# Partial-capacitance permittivity of a coplanar line on a finite substrate

I want the effective permittivity of a coplanar probe pad on a silicon die with air above and below. I replace the two-dielectric problem by two homogeneous ones, solve both by conformal mapping, and use an energy argument to fix the sign of the error.

## Premises and conventions

The cross-section is the $xy$ plane, with $y$ pointing down into the die.

- The metal lies at $y=0$ and is perfectly conducting and infinitely thin. The centre strip $|x|<a$ is at potential $V$. The grounds $|x|>b$ are at zero and extend to infinity, with $b>a$.
- The substrate fills $0<y<h$ with a real, isotropic relative permittivity $\varepsilon_r\ge 1$. I set its conduction current to zero, which is how the high resistivity enters. Vacuum permittivity holds everywhere else.
- The field is quasi-static, $\mathbf E=-\nabla\phi$, and no flux escapes to infinity.
- $C$ is the capacitance per unit length between the strip and the two grounds tied together. $C_{\rm air}$ is its value with the substrate replaced by vacuum, and $\varepsilon_{\rm eff}=C/C_{\rm air}$.
- The complete elliptic integral is written with its modulus $k$:

$$K(k)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}},\qquad k'=\sqrt{1-k^2}.$$

A magnetic wall is a surface on which $\partial\phi/\partial n=0$.

## Step 1: splitting the capacitance

Let $\phi$ be the true potential and $\phi+\delta$ a trial potential of finite energy with the same electrode values, so that $\delta=0$ on the metal. Then

$$\int\varepsilon|\nabla(\phi+\delta)|^2=\int\varepsilon|\nabla\phi|^2+2\int\varepsilon\nabla\phi\cdot\nabla\delta+\int\varepsilon|\nabla\delta|^2 .$$

Integrating the middle term by parts leaves $\nabla\cdot(\varepsilon\nabla\phi)=0$ in the volume and $\delta=0$ on the metal, so the term vanishes. The true potential therefore minimises the energy:

$$CV^2=\min_\phi\int\varepsilon|\nabla\phi|^2\,dx\,dy .$$

If the region has a free boundary, where $\delta$ is arbitrary, the middle term vanishes provided $\partial\phi/\partial n=0$ there. A magnetic wall is thus the condition that minimisation itself produces on a free surface.

I now write the permittivity as $\varepsilon_0$ everywhere plus $\varepsilon_0(\varepsilon_r-1)$ inside the slab. The minimum of a sum is at least the sum of the separate minima, so

$$C\ \ge\ C_{\rm air}+C_1 .$$

Here $C_1$ belongs to the slab alone, filled with permittivity $\varepsilon_0(\varepsilon_r-1)$. Its slots and its bottom face are free surfaces, hence magnetic walls.

The partial-capacitance approximation replaces the inequality by an equality:

$$C\simeq C_{\rm air}+C_1 .$$

Under the premises above, it cannot overestimate $C$.

## Step 2: one quadrant as a parallel-plate capacitor

Both problems reduce to the same one. Take the quadrant $\mathrm{Re}\,u>0$, $\mathrm{Im}\,u>0$ with the strip on $0<u<1$, the ground on $u>1/k$, and magnetic walls on $1<u<1/k$ and on the imaginary axis. I map it with

$$w(u)=\int_0^u\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}},$$

taking the root positive on $0<s<1$ and continuing it through the quadrant. I follow the boundary piece by piece.

**Strip.** From $u=0$ to $1$, $w$ runs from $0$ to $K(k)$ by definition.

**Slot.** Passing $s=1$ from above multiplies the integrand by $i$. With $s=(1-k'^2\sigma^2)^{-1/2}$,

$$s^2-1=\frac{k'^2\sigma^2}{1-k'^2\sigma^2},\qquad 1-k^2s^2=\frac{k'^2(1-\sigma^2)}{1-k'^2\sigma^2},\qquad ds=\frac{k'^2\sigma\,d\sigma}{(1-k'^2\sigma^2)^{3/2}},$$

and therefore

$$\int_1^{1/k}\frac{ds}{\sqrt{(s^2-1)(1-k^2s^2)}}=\int_0^1\frac{d\sigma}{\sqrt{(1-\sigma^2)(1-k'^2\sigma^2)}}=K(k').$$

So $w$ rises vertically from $K(k)$ to $K(k)+iK(k')$.

**Ground.** Passing $s=1/k$ gives a second factor $i$, so the integrand is now negative. The substitution $s=1/(k\sigma)$ turns the magnitude of the remaining integral into $K(k)$, and $w$ runs back to $iK(k')$.

**Imaginary axis.** With $s=i\tau$ and $\tau=\sigma/\sqrt{1-\sigma^2}$,

$$w(i\infty)=i\int_0^\infty\frac{d\tau}{\sqrt{(1+\tau^2)(1+k^2\tau^2)}}=iK(k').$$

This side joins $0$ to $iK(k')$ and closes the contour.

The boundary of the quadrant goes once around a rectangle of width $K(k)$ and height $K(k')$, so by the argument principle the map is one-to-one between the interiors. The strip is the lower edge, the ground is the upper edge, and the two sides are magnetic walls. The solution is

$$\phi=V\left(1-\frac{\mathrm{Im}\,w}{K(k')}\right).$$

For a filling of permittivity $\varepsilon$, the energy integral is

$$\int\varepsilon|\nabla\phi|^2=\varepsilon\,\frac{V^2}{K(k')^2}\,K(k)K(k')=\varepsilon V^2\frac{K(k)}{K(k')} .$$

A conformal map leaves this integral unchanged: $|\nabla\phi|^2$ scales by $|dw/du|^2$ and the area element by its inverse. It also preserves angles, so magnetic walls stay magnetic walls. One quadrant contributes $\varepsilon K(k)/K(k')$ to the capacitance.

## Step 3: the vacuum capacitance

Without the substrate, the problem is symmetric under $x\to-x$ and $y\to-y$. Its unique solution has both symmetries, so the line $x=0$ and the slots are magnetic walls. Each of the four quadrants becomes the standard one through $u=(x+iy)/a$, up to reflection, with

$$k_0=\frac ab .$$

The four quadrants are in parallel:

$$C_{\rm air}=4\varepsilon_0\frac{K(k_0)}{K(k_0')} .$$

## Step 4: the slab capacitance

By symmetry, $x=0$ is again a magnetic wall. I take the half-slab $x>0$, $0<y<h$, put $z=x+iy$ and use

$$u=\frac{\sinh(\pi z/2h)}{\sinh(\pi a/2h)} .$$

The boundary goes where I need it:

- On the metal plane, $z=x$, $u$ is real and increases from $0$ to infinity. The strip edge goes to $u=1$.
- On the centre line, $z=iy$, $\sinh(\pi z/2h)=i\sin(\pi y/2h)$, which climbs the imaginary axis from $0$ to $i$.
- On the bottom face, $z=x+ih$, $\sinh(\pi z/2h)=i\cosh(\pi x/2h)$, which continues from $i$ to $i\infty$.

The half-slab therefore fills the quadrant, and the centre line and bottom face together form its imaginary axis. The ground edge goes to $u=1/k_1$, where

$$k_1=\frac{\sinh(\pi a/2h)}{\sinh(\pi b/2h)} .$$

Two half-slabs in parallel give

$$C_1=2\varepsilon_0(\varepsilon_r-1)\frac{K(k_1)}{K(k_1')} .$$

## Step 5: the result

Dividing $C_{\rm air}+C_1$ by $C_{\rm air}$,

$$\boxed{\ \varepsilon_{\rm eff}\simeq1+\frac{\varepsilon_r-1}{2}\,\frac{K(k_1)}{K(k_1')}\,\frac{K(k_0')}{K(k_0)}\ }$$

I check it in two limits.

**Thick die.** For $h\to\infty$ the hyperbolic sines become linear, $k_1\to k_0$, and $\varepsilon_{\rm eff}\to(\varepsilon_r+1)/2$, the mean of the two half-spaces.

**Thin die.** For $h\to0$ at fixed $a$ and $b$, $k_1$ approaches $e^{-\pi(b-a)/2h}$. With $K(k_1)\to\pi/2$ and $K(k_1')$ approaching $\ln(4/k_1)$,

$$\frac{K(k_1)}{K(k_1')}\simeq\frac{\pi/2}{\pi(b-a)/2h+\ln4}\simeq\frac{h}{b-a} .$$

Then $C_1\simeq2\varepsilon_0(\varepsilon_r-1)h/(b-a)$. This is two slots in parallel, each with a uniform field across a length $b-a$ and a cross-section of height $h$.

## Step 6: a bound from above

The energy principle also gives an upper bound. I insert the vacuum potential as a trial function in the full problem. If $p$ is the fraction of the vacuum field energy that lies in $0<y<h$, then

$$C\le C_{\rm air}\,[1+(\varepsilon_r-1)p] .$$

The vacuum field energy is symmetric in $y$, so half of it lies below the metal and $p\le1/2$. Together with Step 1,

$$1+\frac{\varepsilon_r-1}{2}\,\frac{K(k_1)K(k_0')}{K(k_1')K(k_0)}\ \le\ \frac{C}{C_{\rm air}}\ \le\ \frac{\varepsilon_r+1}{2} .$$

The two ends meet as $h\to\infty$, so the formula gives the correct thick-die limit of the stated electrostatic problem.

## Numerical illustration: a probe pad on a silicon die

The die is $h=$ 300 µm thick. For silicon I use the compiled static dielectric constant $\varepsilon_r=$ 11.7 at 300 K (Ioffe Institute). The pad geometry is assumed: $a=$ 50 µm, $b=$ 100 µm and a pad length $\ell=$ 100 µm. I treat the pad as a length $\ell$ of the uniform line and leave out the charge associated with its ends.

The intermediate values are:

- vacuum problem: $k_0=$ 0.5000 and $K(k_0)/K(k_0')=$ 0.7817;
- slab problem: $k_1=$ 0.4833 and $K(k_1)/K(k_1')=$ 0.7668.

The boxed formula gives $\varepsilon_{\rm eff}=$ 6.248, while the upper bound $(\varepsilon_r+1)/2$ is 6.350. The interval between them is 1.6 % of the lower value, which limits the error of the partial-capacitance step for this model line.

The die thickness $h$ is varied in the plot from 10 to 1000 µm, with $a=$ 50 µm, $b=$ 100 µm and $\varepsilon_r=$ 11.7 held fixed. The partial-capacitance value rises with $h$ and levels off towards the upper bound, so the interval that contains the true $\varepsilon_{\rm eff}$ is wide for a thin die and narrow for a thick one.

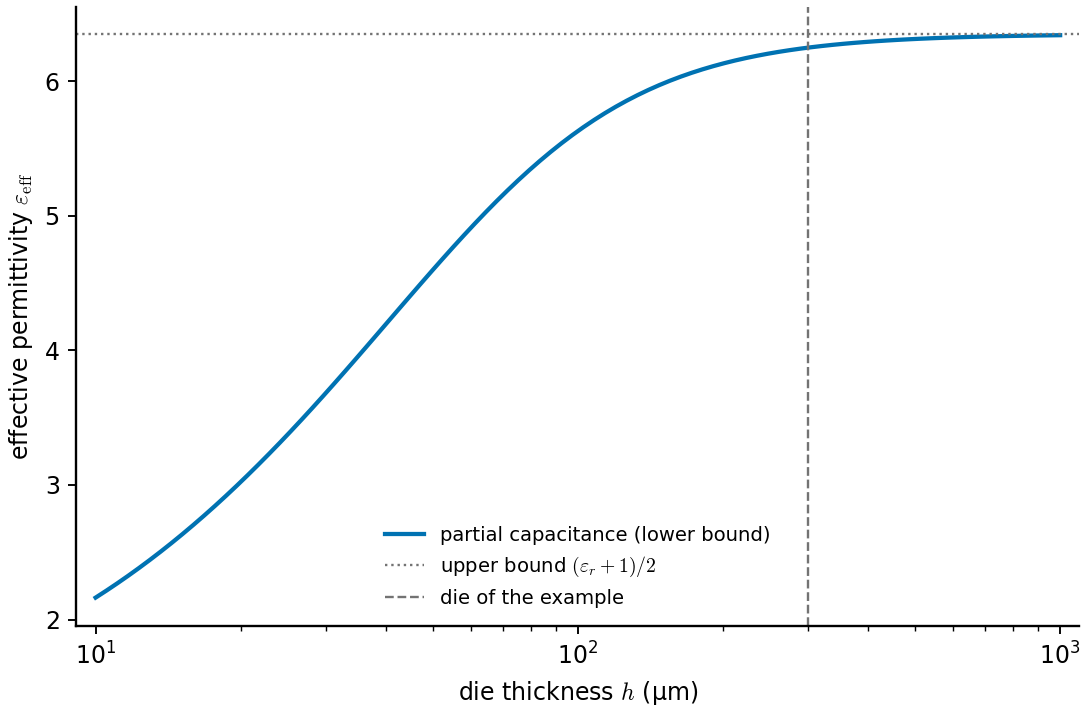

The vacuum capacitance of the pad length is $C_{\rm air}\ell=$ 2.769 fF. With the substrate, the model pad has $C\ell\simeq\varepsilon_{\rm eff}C_{\rm air}\ell=$ 17.30 fF, and the upper bound for the same uniform-line model is 17.58 fF.